The shift update as a damped oscillator: critical damping and overshoot

Problem

In full configuration interaction quantum Monte Carlo the walker population N is steered by an energy shift S. The shift is held fixed for A time steps of length δτ and is then updated by

Sₙ₊₁ = Sₙ − (ζ/T) ln(Nₙ₊₁/Nₙ) − (ξ/T) ln(Nₙ₊₁/N_target),  T = Aδτ.  (1)

Here n counts the updates, N_target is the desired population, and ζ and ξ are dimensionless.

(a) Derive a recurrence for x = ln(N/N_target).
(b) Show that its continuum limit is a damped harmonic oscillator.
(c) Solve the oscillator equation and find the condition for critical damping.
(d) Find the final population for ξ = 0.
(e) Find the critical value of ξ without taking the continuum limit.
(f) Evaluate the results for a Hubbard chain.

Premises and conventions

P1. We set ħ = 1, so the imaginary time τ is an inverse energy. The Hamiltonian H is a real symmetric matrix in a finite orthonormal basis of Slater determinants. Its lowest eigenvalue E₀ is nondegenerate and has the eigenvector φ.

P2. The signed walker weights form a vector c, and N = Σᵢ |cᵢ|. Noise is left out: each stochastic time step is replaced by its mean,

c → [1 + δτ(S − H)] c.  (2)

P3. The control starts at τ = 0 with population N₀ and shift S₀, and at that moment c is proportional to φ. The shift Sₙ acts during the A steps that lead from Nₙ to Nₙ₊₁.

P4. The parameters obey 0 < ζ < 1 and ξ ≥ 0, and 1 + δτ(Sₙ − E₀) > 0 for all n.

Two further premises are invoked where they are needed.

P5 (small time step). δτ|Sₙ − E₀| ≪ 1.

P6 (slow control). ζ ≪ 1, with the ratio κ = ξ/ζ² held fixed.

Solution

(a) The recurrence

Since Hφ = E₀φ, the step (2) multiplies a vector proportional to φ by the number 1 + δτ(S − E₀). The vector therefore stays proportional to φ. The multiplier is positive by P4, so N is multiplied by the same number, whatever the signs of the components of φ. After A steps,

Nₙ₊₁ = Nₙ [1 + δτ(Sₙ − E₀)]^A.

An admixture of an eigenvector with energy Eₘ > E₀ would be multiplied in each step, relative to φ, by 1 − δτ(Eₘ − E₀)/[1 + δτ(S − E₀)]. This factor has modulus below 1, so that the state assumed in P3 is stable against the admixture, if

δτ(Eₘ − E₀) < 2[1 + δτ(S − E₀)].  (3)

Define the dimensionless variables

xₙ = ln(Nₙ/N_target),  uₙ = T(Sₙ − E₀).

Take the logarithm of the growth law, using δτ(Sₙ − E₀) = uₙ/A. In (1), subtract E₀ from both sides and multiply by T. This gives the closed pair

xₙ₊₁ = xₙ + A ln(1 + uₙ/A),  (4a)
uₙ₊₁ = uₙ − ζ(xₙ₊₁ − xₙ) − ξxₙ₊₁.  (4b)

Now A ln(1 + uₙ/A) = uₙ[1 − (uₙ/A)/2 + …]. The leading relative correction to uₙ has magnitude δτ|Sₙ − E₀|/2 and is dropped under P5. Equation (4a) becomes uₙ = xₙ₊₁ − xₙ. Insert this for uₙ and uₙ₊₁ in (4b), and lower the index by one:

(xₙ₊₁ − 2xₙ + xₙ₋₁) + ζ(xₙ − xₙ₋₁) + ξxₙ = 0,  n ≥ 1.  (5)

The starting values are x₀ and x₁ = x₀ + u₀. The energy E₀ has dropped out of (5) and enters through u₀.

(b) The continuum limit

Write xₙ = X(s) with a smooth function X of the slow variable s = ζn, and denote derivatives with respect to s by subscripts. Taylor's theorem gives

xₙ₊₁ − 2xₙ + xₙ₋₁ = ζ²Xₛₛ + O(ζ⁴),
xₙ − xₙ₋₁ = ζXₛ − (ζ²/2)Xₛₛ + O(ζ³).

With ξ = κζ², equation (5) reads

ζ²(Xₛₛ + Xₛ + κX) − (ζ³/2)Xₛₛ + O(ζ⁴) = 0.

Divide by ζ² and apply P6. What remains is Xₛₛ + Xₛ + κX = 0, the first omitted term being of relative order ζ.

The elapsed imaginary time is τ = nT, so s = ζτ/T and d/ds = (T/ζ) d/dτ. Let a prime denote d/dτ. Multiplying the equation by (ζ/T)² and restoring T = Aδτ, we obtain

x″ + [ζ/(Aδτ)] x′ + [ξ/(Aδτ)²] x = 0.  (6)

This is a damped harmonic oscillator of unit mass. The ζ term of the update supplies the friction, and the ξ term supplies a restoring force towards x = 0, that is, towards N = N_target.

To the same order, uₙ = xₙ₊₁ − xₙ becomes T(S − E₀) = Tx′. The shift thus measures the velocity of the oscillator, which fixes the initial conditions:

S(τ) = E₀ + x′(τ),  x(0) = x₀,  x′(0) = v ≡ S₀ − E₀.  (7)

(c) Solutions and critical damping

Put γ = (ζ/2)/T and ω₀ = √ξ/T, so that (6) becomes x″ + 2γx′ + ω₀²x = 0. The trial solution exp(μτ) gives μ² + 2γμ + ω₀² = 0, with roots

μ± = −γ ± √(γ² − ω₀²) = [−ζ/2 ± √(ζ²/4 − ξ)]/T.

The roots coincide when ζ² = 4ξ. Critical damping therefore occurs at

ξ_c = ζ²/4,  (8)

independently of A, δτ and H.

Let the control start on target, x₀ = 0. The solutions with initial slope v are as follows.

Overdamped, ξ < ξ_c, with β = √(γ² − ω₀²):
x = (v/β) exp(−γτ) sinh(βτ).  (9a)

Critically damped, ξ = ξ_c:
x = vτ exp(−γτ).  (9b)

Underdamped, ξ > ξ_c, with ω = √(ω₀² − γ²):
x = (v/ω) exp(−γτ) sin(ωτ).  (9c)

For ξ > 0 both roots have negative real parts. Hence x and x′ tend to zero, which means N → N_target and S → E₀.

The asymptotic decay rate is γ − β in case (9a). It rises from 0 to γ as ξ rises from 0 to ξ_c. In case (9c) the envelope decays at the rate γ for every ξ, and x changes sign at intervals π/ω. At fixed ζ, the critical value is thus the one choice that attains the largest decay rate, γ, without oscillation. The corresponding relaxation time is 1/γ = (2/ζ)Aδτ.

For v > 0, differentiating (9b) gives x′ = v(1 − γτ) exp(−γτ). The population peaks at τ = 1/γ, where the shift passes through E₀, and the peak height is

x_max = v/(eγ) = (2/e) vT/ζ,  (10)

with e the base of natural logarithms.

For a general starting population the critically damped solution is

x = [x₀ + (v + γx₀)τ] exp(−γτ).

If x₀ < 0, the bracket stays negative for all τ when v + γx₀ ≤ 0. For v > 0 the target is therefore approached from below, without being crossed, when

N₀ ≤ N_target exp(−2vT/ζ).  (11)

Finally, (6) implies (x′² + ω₀²x²)′ = −4γx′² ≤ 0. For x₀ = 0 it follows that |S − E₀| = |x′| ≤ |v| at all times. Within the oscillator description, P5 then needs to be checked at the start alone.

(d) The overshoot for ξ = 0

Without the restoring force, (6) reads x″ = −(ζ/T)x′. One integration gives x′ = v exp(−ζτ/T), and a second gives

x = x₀ + (vT/ζ)[1 − exp(−ζτ/T)].  (12)

The shift relaxes to E₀, while the population tends to

N_∞ = N₀ exp[(S₀ − E₀)Aδτ/ζ].  (13)

If the control is switched on when the population reaches the target, N₀ = N_target, and if S₀ > E₀, the exponential in (13) is the factor by which the population overshoots. The excess persists, because N_target does not occur in (1) when ξ = 0. Comparison with (10) shows that the logarithm of the transient peak at critical damping is 2/e times the logarithm of this lasting overshoot.

For S₀ > E₀, equation (13) holds without P5 and P6. To prove this, set ξ = 0 in (4b):

uₙ₊₁ + ζxₙ₊₁ = uₙ + ζxₙ.

The combination uₙ + ζxₙ is conserved. Inserting (4a) into (4b) also gives

uₙ₊₁ = uₙ − ζA ln(1 + uₙ/A).

For y > 0 we have 0 < ln(1 + y) < y. Therefore uₙ > 0 implies (1 − ζ)uₙ < uₙ₊₁ < uₙ. The sequence is positive and decreasing, so it converges. Its limit must satisfy ln(1 + u/A) = 0 and is therefore zero. The conservation law then gives ζx_∞ = ζx₀ + u₀, which is (13).

(e) Critical damping at finite ζ

Keep P5 but drop P6. Substituting xₙ = λⁿ in (5) gives

p(λ) = λ² − (2 − ζ − ξ)λ + (1 − ζ) = 0.  (14)

By the Schur–Cohn criterion, both roots of a real monic quadratic lie inside the unit circle if and only if |p(0)| < 1, p(1) > 0 and p(−1) > 0. Here p(0) = 1 − ζ, p(1) = ξ and p(−1) = 4 − 2ζ − ξ. Given P4, the recurrence is stable for 0 < ξ < 4 − 2ζ.

With q = √(1 − ζ), the discriminant factorises:

D = (1 + q² − ξ)² − 4q² = [(1 − q)² − ξ][(1 + q)² − ξ].

For 0 < ξ < (1 − q)², the roots λ± = (2 − ζ − ξ ± √D)/2 are real. Their sum and product are positive, so by stability both lie between 0 and 1. For (1 − q)² < ξ < (1 + q)², they are complex with modulus q, and xₙ oscillates. Oscillation thus sets in beyond the double root λ = q, which occurs at

ξ_d = [1 − √(1 − ζ)]² = ζ²/4 + ζ³/8 + O(ζ⁴).  (15)

The leading term reproduces (8). Moreover 1 − q = ζ/(1 + q) > ζ/2, so ξ_d > ζ²/4. The choice ξ = ζ²/4 therefore lies on the non-oscillating side for every ζ allowed by P4. For this choice, the solution of (5) with x₀ = 0 and x₁ = u₀ is

xₙ = u₀ (λ₊ⁿ − λ₋ⁿ)/(λ₊ − λ₋).  (16)

(f) Numerical illustration

Take a Hubbard chain of L = 10 sites with hopping energy t > 0, time step δτ = 0.001/t and ζ = 0.08. The following are assumed parameters of the model: periodic boundaries, one electron of each spin, on-site repulsion U = 4t, update interval A = 10, initial shift S₀ = 0, and N₀ = N_target = 100000.

Ground-state energy. Let c(j,l) be the amplitude of the determinant with the up electron on site j and the down electron on site l, the up creation operator standing first. The Hamiltonian acts as

(Hc)(j,l) = −t[c(j+1,l) + c(j−1,l) + c(j,l+1) + c(j,l−1)] + Uδⱼₗ c(j,l).

Its off-diagonal elements are nonpositive and connect all determinants. By the Perron–Frobenius theorem, the ground state is nondegenerate, and an eigenvector with strictly positive components is that ground state.

Try c(j,l) = f(r) = cos[k(r − L/2)], with r = (j − l) mod L. This function obeys f(L) = f(0) and f(L − 1) = f(1). For r ≠ 0 the eigenvalue equation is −2t[f(r+1) + f(r−1)] = E f(r), which gives E = −4t cos k. For r = 0 it is −4t f(1) + U f(0) = E f(0). Since f(1) = cos(kL/2) cos k + sin(kL/2) sin k, this reduces to

4t sin k tan(kL/2) = U.

On 0 < k < π/L the left side rises from 0 to infinity, so there is one root, and f is positive there. The root is k = 0.2632. Hence E₀ = −3.862t and v = 3.862t.

Check of the premises. The parameter of P5 is δτv = 0.00386. Gershgorin's theorem confines the spectrum to the interval from −4t to 4t + U. Thus δτ(Eₘ − E₀) ≤ δτ(8t + U) = 0.0120, and (3) is satisfied.

Time scales. The update interval is T = 0.010/t, and γ = 4t. The relaxation time at critical damping is 1/γ = 0.250/t, or 25 updates. Equation (8) gives ξ_c = 0.00160, and (15) gives ξ_d = 0.00167.

No restoring force. The exponent in (13) is vT/ζ = 0.483. The population overshoots by the factor 1.62 and settles at 1.62 × 10⁵ walkers.

Critical damping. Equation (10) gives x_max = 0.355, a peak of 1.43 N_target. By (11), starting at or below 0.381 N_target would avoid crossing the target.

The table lists N/N_target after n updates, for the start on target.

| n | ξ = 0, from (12) | ξ = ζ²/4, from (9b) | ξ = ζ²/4, from (16) | ξ = ζ², from (9c) |
|---|---|---|---|---|
| 25 | 1.518 | 1.426 | 1.430 | 1.224 |
| 50 | 1.606 | 1.299 | 1.294 | 0.976 |
| 75 | 1.619 | 1.155 | 1.152 | 0.976 |
| 100 | 1.620 | 1.073 | 1.072 | 1.006 |
| 200 | 1.621 | 1.003 | 1.003 | 1.000 |

At ξ = ζ²/4 the oscillator and the recurrence differ by less than 1 % in every row. At ξ = ζ² the population swings below the target. At ξ = 0 it keeps an excess of 62.1 %, whereas the critically damped population (9b) has fallen back to 1.01 N_target at τ = 1.61/t and decreases monotonically to the target thereafter.

A stronger restoring force lowers the overshoot and brings the population back sooner, but beyond critical damping it carries the population below the target. The figure shows N/N_target against τ from (12) for ξ = 0 and from (9a)–(9c) for ξ = ζ²/8, ζ²/4 and ζ², all starting on target with ζ = 0.08, T = 0.010/t and v = 3.862t. The points, taken from the solution (16) of the recurrence every 25 updates, lie close to the critically damped curve.

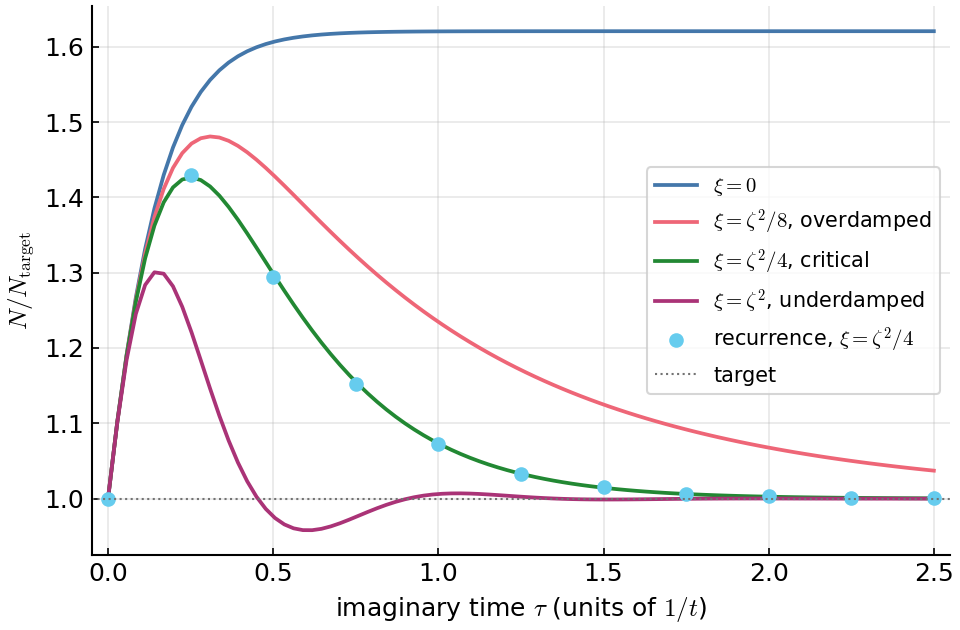

